# Does elastic stress stop grain growth in a nickel film with very small grains?

**Question.** A nanocrystalline Ni film sits on a thick substrate. It starts free of stress, with square columnar grains 2 nm on a side. When grains grow, boundaries vanish and their excess volume vanishes with them. The film would like to shrink, the substrate holds it, and elastic energy builds up. At what grain size does this halt the growth, if at all? How does the answer scale with the initial size, the boundary energy, the excess volume and the stiffness?

---

**Answer.** Growth halts at the size $d_f$ given by

$$\frac1{d_f}=\frac1{d_0}-\frac{g}{Mb^2},\qquad\text{provided}\quad d_0<\ell\equiv\frac{Mb^2}{g}.$$

Here $d_0$ is the initial grain side, $g$ the boundary free energy per area, $b$ the excess volume per boundary area (a length), and $M$ the biaxial modulus. If $d_0\ge\ell$, elastic energy slows the growth but does not stop it. With an assumed $g$ of 1 J/m² and an assumed $b$ of 0.03 nm, your film is in this second class: $\ell$ is 0.189 nm for grains with (001) planes parallel to the film.

## The energy balance

The premises are these:

- All grains are square columns of the same side $d$, running through the film.
- The excess volume is an opening $b$ normal to each boundary.
- The substrate fixes the in-plane dimensions, and the top surface is free.
- Strains are small, elasticity is linear, and the strain is uniform in the plane.
- Neither plastic flow nor diffusion relaxes the stress.
- $g$, $b$ and $M$ do not change during growth, which goes on as long as it lowers the total energy.

A grain has side walls of area $4d$ per unit height, each shared by two grains. Divided by the cross-section $d^2$, this gives a boundary area per volume of $2/d$ and a boundary energy per volume of $2g/d$.

A line along a grain edge direction crosses $1/d$ boundaries per unit length, and each contributes a length $b$. Growth from $d_0$ to $d$ would therefore shorten a free film by the fraction $bu$ in both in-plane directions, where

$$u=\frac1{d_0}-\frac1d .$$

The substrate prevents the shortening, so the grains are stretched by the elastic strain $\varepsilon=bu$. The stress is $\sigma=M\varepsilon$, with tension positive. Two equal in-plane stresses do work, so the elastic energy per volume is $\int_0^{bu}2M\varepsilon\,d\varepsilon=Mb^2u^2$. The total is

$$w=\frac{2g}{d}+Mb^2\left(\frac1{d_0}-\frac1d\right)^2=\frac{2g}{d_0}-2gu+Mb^2u^2 .$$

This is a parabola in $u$ that opens upward. It starts at $u=0$ with slope $-2g$, so growth begins for any positive $g$. Its minimum is at $u=g/(Mb^2)=1/\ell$. Since $u$ stays below $1/d_0$ for any finite $d$, the minimum can be reached only if $1/\ell<1/d_0$. That is the stated result with its condition.

## Dimensional analysis: three groups, of which one matters

The five quantities $d_f,d_0,b,g,M$ involve two independent dimensions, energy and length. Three dimensionless groups remain, for instance $d_f/d_0$, $b/d_0$ and $g/(Md_0)$. Dimensions alone thus allow $d_f/d_0$ to depend on two groups.

The energy balance removes one of them. In $w$, the length $b$ and the modulus $M$ appear solely as the product $Mb^2$. The two groups must combine into

$$\Lambda=\frac{(b/d_0)^2}{g/(Md_0)}=\frac{Mb^2}{g\,d_0}=\frac{\ell}{d_0},$$

and the result becomes

$$\frac{d_f}{d_0}=\frac{\Lambda}{\Lambda-1}\qquad(\Lambda>1).$$

The net drive for growth shows what $\Lambda$ means:

$$-\frac{dw}{dd}=\frac{2g}{d^2}\,\varphi,\qquad \varphi=1-\Lambda\left(1-\frac{d_0}{d}\right).$$

The factor $\varphi$ is the share of the boundary drive that survives the elastic opposition. It starts at 1 and falls towards $1-\Lambda$ as $d\to\infty$. It passes through zero at a finite size if $\Lambda>1$.

## Large $\Lambda$: growth stops almost at once

For $\Lambda\gg1$, expansion in $1/\Lambda$ gives

$$d_f=d_0\left(1+\frac1\Lambda+\frac1{\Lambda^2}+\dots\right),\qquad d_f-d_0\simeq\frac{d_0^2}{\ell}=\frac{g\,d_0^2}{Mb^2}.$$

The final size follows the initial size, and the small increment scales as $d_0^2$, $g$, $M^{-1}$ and $b^{-2}$.

## $\Lambda$ slightly above 1: the final size diverges

Without approximation, $d_f=d_0+d_0/(\Lambda-1)$. The second term dominates near the threshold. There a small change of any parameter shifts the final size strongly:

$$\frac{\partial\ln d_f}{\partial\ln M}=-\frac1{\Lambda-1},\quad
\frac{\partial\ln d_f}{\partial\ln b}=-\frac2{\Lambda-1},\quad
\frac{\partial\ln d_f}{\partial\ln g}=\frac1{\Lambda-1},\quad
\frac{\partial\ln d_f}{\partial\ln d_0}=\frac{\Lambda}{\Lambda-1}.$$

A convenient crossover between the two arrested regimes is $\Lambda=2$, where $d_f=2d_0$. Above it the grains gain less than their initial side; below it they gain more.

## $\Lambda$ below 1: slowed, not stopped

Here $\varphi$ stays positive. Writing it as $\varphi=(1-\Lambda)+\Lambda d_0/d$ separates two contributions to the drive, one falling as $d^{-2}$ and one as $d^{-3}$. They are equal at

$$d_\times=\frac{\Lambda}{1-\Lambda}\,d_0 .$$

This size exceeds $d_0$ if $\Lambda>1/2$. Between $\Lambda=1/2$ and $\Lambda=1$ the drive therefore has an early stage dominated by the $d^{-3}$ term and a late stage dominated by the $d^{-2}$ term. For $\Lambda<1/2$ the $d^{-2}$ term is the larger one from the start.

At $\Lambda=1$ the crossover size has moved to infinity. The drive is then $2gd_0/d^3$ at all sizes, and growth has no finite end point.

For $\Lambda\ll1$ the leading correction to unopposed growth is the reduction of the late drive by the fraction $\Lambda$.

## Each parameter in turn

Hold three parameters fixed and vary the fourth. The thresholds are

$$d_{0c}=\ell=\frac{Mb^2}{g},\quad g_c=\frac{Mb^2}{d_0},\quad M_c=\frac{g\,d_0}{b^2},\quad b_c=\sqrt{\frac{g\,d_0}{M}} .$$

| Varied | Arrest if | Deep in the arrested regime, $d_f\simeq$ | Near the threshold, $d_f\simeq$ | No arrest: late $\varphi$ |
|---|---|---|---|---|
| $d_0$ | $d_0<\ell$ | $d_0+d_0^2/\ell$ | $\ell^2/(\ell-d_0)-\ell$ | $1-\ell/d_0$ |
| $g$ | $g<g_c$ | $d_0(1+g/g_c)$ | $d_0\,g_c/(g_c-g)$ | $1-g_c/g$ |
| $M$ | $M>M_c$ | $d_0(1+M_c/M)$ | $d_0[M_c/(M-M_c)+1]$ | $1-M/M_c$ |
| $b$ | $b>b_c$ | $d_0(1+b_c^2/b^2)$ | $d_0[b_c/(2(b-b_c))+3/4]$ | $1-b^2/b_c^2$ |

The near-threshold forms for $d_0$, $g$ and $M$ are identities within the model. The one for $b$ is an expansion. With $b=b_c(1+x)$,

$$\frac{d_f}{d_0}=\frac{(1+x)^2}{(1+x)^2-1}=1+\frac1{2x+x^2}=\frac1{2x}+\frac34+O(x).$$

The factor 2 in the denominator comes from the square of $b$ in $\Lambda$.

## The stress has a different scaling on each side

At arrest, $u=1/\ell$ and hence $\sigma_f=Mb/\ell=g/b$. Modulus and initial grain size have dropped out. Without arrest, $u\to1/d_0$ and the stress tends to $Mb/d_0$, from which $g$ has dropped out. Together,

$$\sigma_f=\frac gb\,\min(1,\Lambda)=\min\left(\frac gb,\frac{Mb}{d_0}\right).$$

As a function of $b$, the final stress rises linearly up to $b_c$ and then falls as $1/b$. A larger excess volume can thus leave a smaller stress, because growth stops earlier. The peak at $b=b_c$ is

$$\sigma_{\max}=\sqrt{\frac{Mg}{d_0}},\qquad \varepsilon_{\max}=\sqrt{\frac{g}{Md_0}} .$$

The second expression bounds the in-plane elastic strain for any $b$.

The released energy also changes form at $\Lambda=1$. As a fraction of the initial boundary energy $2g/d_0$, it is $1/(2\Lambda)$ with arrest and tends to $1-\Lambda/2$ without. Both give one half at the threshold, and their slopes agree there too.

## Numbers for nickel

**Modulus.** I give the grains the bulk room-temperature constants listed by D. N. Blaschke: $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa. I consider two textures, in which every grain has either a (001) or a (111) plane parallel to the film. In both, equal in-plane strains produce equal in-plane stresses, whatever the rotation of a grain about the film normal.

For (001), the free surface requires $C_{11}\varepsilon_3+2C_{12}\varepsilon=0$ for the normal strain $\varepsilon_3$. Inserting this in $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_3$ gives

$$M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

For (111), set $K=C_{11}+2C_{12}$ and $\delta=\varepsilon_3-\varepsilon$. In the cubic axes, each diagonal strain is $\varepsilon+\delta/3$ and each off-diagonal tensor strain is $\delta/3$. The diagonal stress is $p=K(\varepsilon+\delta/3)$ and the off-diagonal stress is $q=2C_{44}\delta/3$. The normal stress $p+2q$ must vanish, which gives $\delta=-3K\varepsilon/(K+4C_{44})$. The in-plane stress is $p-q=-3q$, so

$$M_{111}=\frac{6C_{44}K}{K+4C_{44}} .$$

The values are 210 GPa for (001) and 394 GPa for (111).

**Thresholds.** With the assumed $g$ and $b$ from the top of this answer, each line below changes one parameter and keeps the others:

| Quantity | Value in the model | Threshold, (001) | Threshold, (111) |
|---|---|---|---|
| $d_0$ (nm) | 2 | below 0.189 | below 0.355 |
| $g$ (J/m²) | 1 | below 0.0943 | below 0.177 |
| $b$ (nm) | 0.03 | above 0.0977 | above 0.0712 |

The threshold modulus $M_c$ does not depend on texture and is 2220 GPa, larger than both moduli. Every line says the same: no arrest.

**Your film with (001) texture.** $\Lambda$ is 0.0943, so the late drive keeps the fraction 0.906 of its unopposed value. The tensile stress tends to 3.14 GPa, at an in-plane strain of 1.50 percent. Since $\sigma/\sigma_f=1-d_0/d$ without arrest, half of this stress is present once the grain side has doubled. At a side of 20 nm the stress has reached 2.83 GPa and the grains still gain energy by growing.

**Varying the excess volume.** The assumed $b$ enters squared, so I repeat the calculation for three larger assumed values:

| $b$ (nm) | $\Lambda$, (001) | $d_f$ (nm) | $\sigma_f$ (GPa) | $\Lambda$, (111) | $d_f$ (nm) | $\sigma_f$ (GPa) |
|---|---|---|---|---|---|---|
| 0.03 | 0.0943 | no arrest | 3.14 | 0.177 | no arrest | 5.91 |
| 0.08 | 0.671 | no arrest | 8.38 | 1.26 | 9.65 | 12.5 |
| 0.12 | 1.51 | 5.93 | 8.33 | 2.84 | 3.09 | 8.33 |
| 0.15 | 2.36 | 3.47 | 6.67 | 4.43 | 2.58 | 6.67 |

Three consequences can be read off:

1. **Texture can decide.** For $b$ between 0.0712 nm and 0.0977 nm, the stiffer (111) film arrests and the (001) film does not. The second line is such a case. Its (001) film has $\Lambda$ between 1/2 and 1, with the crossover of the drive at $d_\times$ = 4.07 nm.
2. **Arrest erases the modulus from the stress.** In the last two lines both textures end at the same stress $g/b$, but at different grain sizes.
3. **The final size is sensitive.** For $b$ = 0.12 nm and (001) texture, $\partial\ln d_f/\partial\ln b$ is −3.93. This is the percentage change of $d_f$ per percent change of $b$, to first order.

The bound $\varepsilon_{\max}$ on the in-plane strain is 4.88 percent for (001) and 3.56 percent for (111). The corresponding peak stresses are 10.2 GPa and 14.0 GPa. These stresses follow from the premises of linear elasticity and no relaxation, together with the assumed $g$.

The excess volume $b$ is varied in the plot of the final stress $\sigma_f$ for both textures, with $d_0$ held at 2 nm and $g$ at 1 J/m². Each curve rises linearly without arrest up to its peak at $b_c$, then falls as $g/b$ where growth is arrested. The stiffer (111) film peaks at a smaller $b$ and a higher stress, and beyond the (001) peak the two curves coincide.

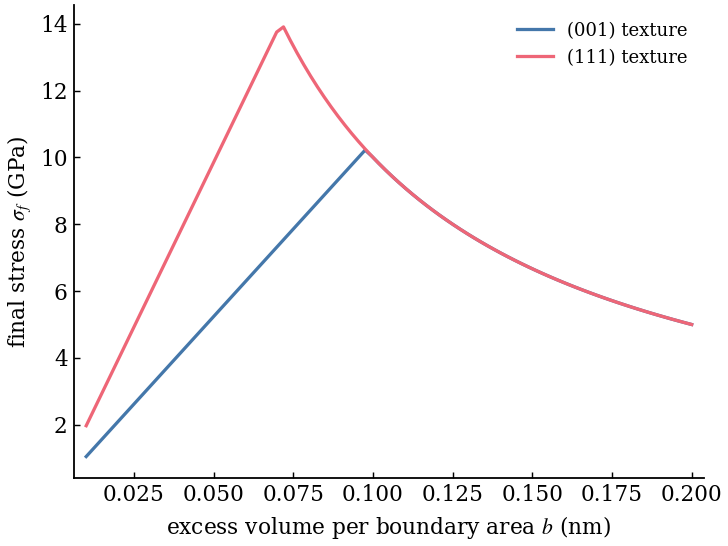

So for your grain size the deciding comparison is $b$ against $\sqrt{gd_0/M}$. With the assumed $b$ of 0.03 nm, the model film passes through every grain size without an elastic stop, and its stress levels off at $Mb/d_0$.